Racetrack width of a planar magnetron

Problem

A magnetron has a Cu target of diameter D = 75 mm and a field B = 20 mT at the racetrack. Assumed model parameters: sheath voltage V = 400 V, mean track radius a = 22 mm, and curvature radius R = 15 mm of the magnetic arch that bounds the electron trap. Find

(a) the Larmor radius r_L of the secondary electrons;
(b) the width w of the ionising strip;
(c) the fraction of the target face that it covers;
(d) the width at 40 mT, with V and the field shape unchanged.

Premises

• For the electron motion the track is straight. Right-handed axes: x across it, y along it, z upward from the cathode.
• The prescribed field has constant magnitude B. Its lines are circular arcs about an axis at depth d > 0 below the cathode:

(B_x, B_y, B_z) = B(z + d, 0, −x)/ρ, with ρ = √[x² + (z + d)²].

• The sheath has zero thickness and an electric field along z. Above it there is no electric field.
• Electrons (charge −e, mass m) leave the cathode from rest. Their orbits are nonrelativistic and collisionless.
• The ionising strip is taken as the part of the cathode under the outermost arch reached by an electron from the centre line x = 0. Ions strike this strip and erode the racetrack.

Solution

(a) Crossing the sheath gives ½mv² = eV, so

v = √(2·e·V/m) = 1.19 × 10⁷ m/s.

A returning electron has ½mv_z² ≤ eV, so the sheath turns it back. This closes the trap from below.

Along the track the Lorentz force gives

m dv_y/dt = −e(v_z B_x − v_x B_z) = −eB dρ/dt.

Integrate from v_y = 0 at ρ = d:

v_y = −(eB/m)(ρ − d).

Since |v_y| ≤ v, the field closes the trap from above: ρ − d ≤ r_L, where

r_L = mv/(eB) = √(2·m·V/e)/B = 3.37 mm.

The bound is reached: in the plane x = 0 the field is uniform, and the electron describes a semicircle of height r_L.

(b) The bounding arch therefore has its apex at z = r_L and radius R = d + r_L, so d = 11.6 mm. Let θ be the half-angle that it subtends at its axis. Its feet lie at x = ±R sin θ, with R cos θ = d. Hence, for r_L < R,

1 − cos θ = r_L/R,

w = 2R sin θ = 2√(2r_L R − r_L²).

Here r_L/R = 0.225, θ = 39.2° and

w = 19.0 mm.

For r_L ≪ R, drop r_L² under the root:

w ≈ w₀ = 2√(2r_L R) = 20.1 mm.

The ratio is w₀/w = [1 − r_L/(2R)]^(−1/2), so the short form is 6.1% too large here.

(c) Bend the strip into a ring with radii a − w/2 = 12.5 mm and a + w/2 = 31.5 mm. It fits on the target, whose radius is 37.5 mm. Its area is

A = π[(a + w/2)² − (a − w/2)²] = 2πaw = 26.2 cm².

The covered fraction is A/(πD²/4) = 8aw/D² = 59%.

(d) An unchanged field shape means unchanged d. Then r_L′ = 1.69 mm, R′ = d + r_L′ = 13.3 mm and

w′ = 2√(2r_L′R′ − r_L′²) = 13.0 mm.

For r_L ≪ R one has R ≈ d, so w ∝ V^(1/4) B^(−1/2). This scaling gives w′/w ≈ 0.707, against 0.684 from the full formula. In this model a stronger field narrows the racetrack.

The full width w falls slightly faster than the power law 2√(2r_L d) ∝ B^(−1/2), staying above it and below the short form w₀, and the three curves draw together as r_L/R becomes small. They are plotted against B on logarithmic axes at fixed V = 400 V and d = 11.6 mm, so that R = d + r_L changes with the field. The vertical lines mark the fields of parts (b) and (d), where the full formula gives 19.0 mm and 13.0 mm.

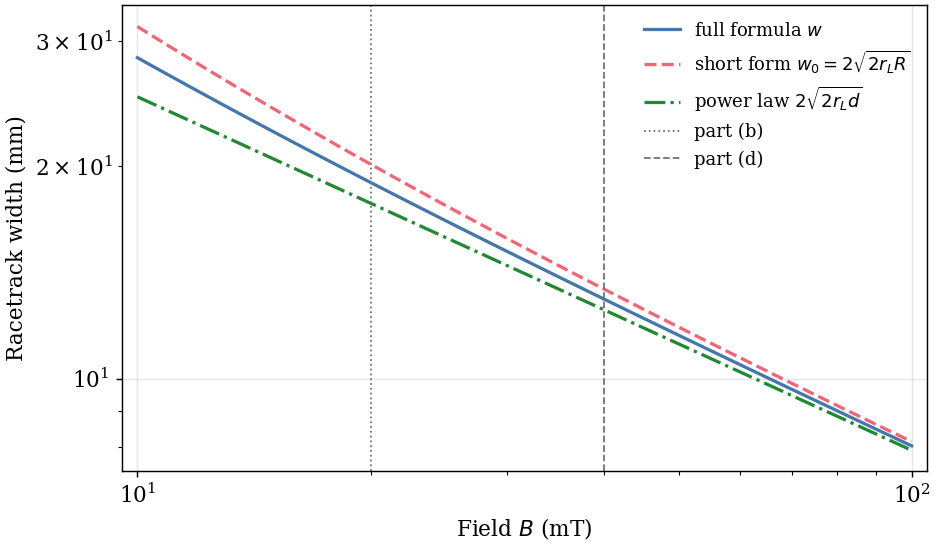

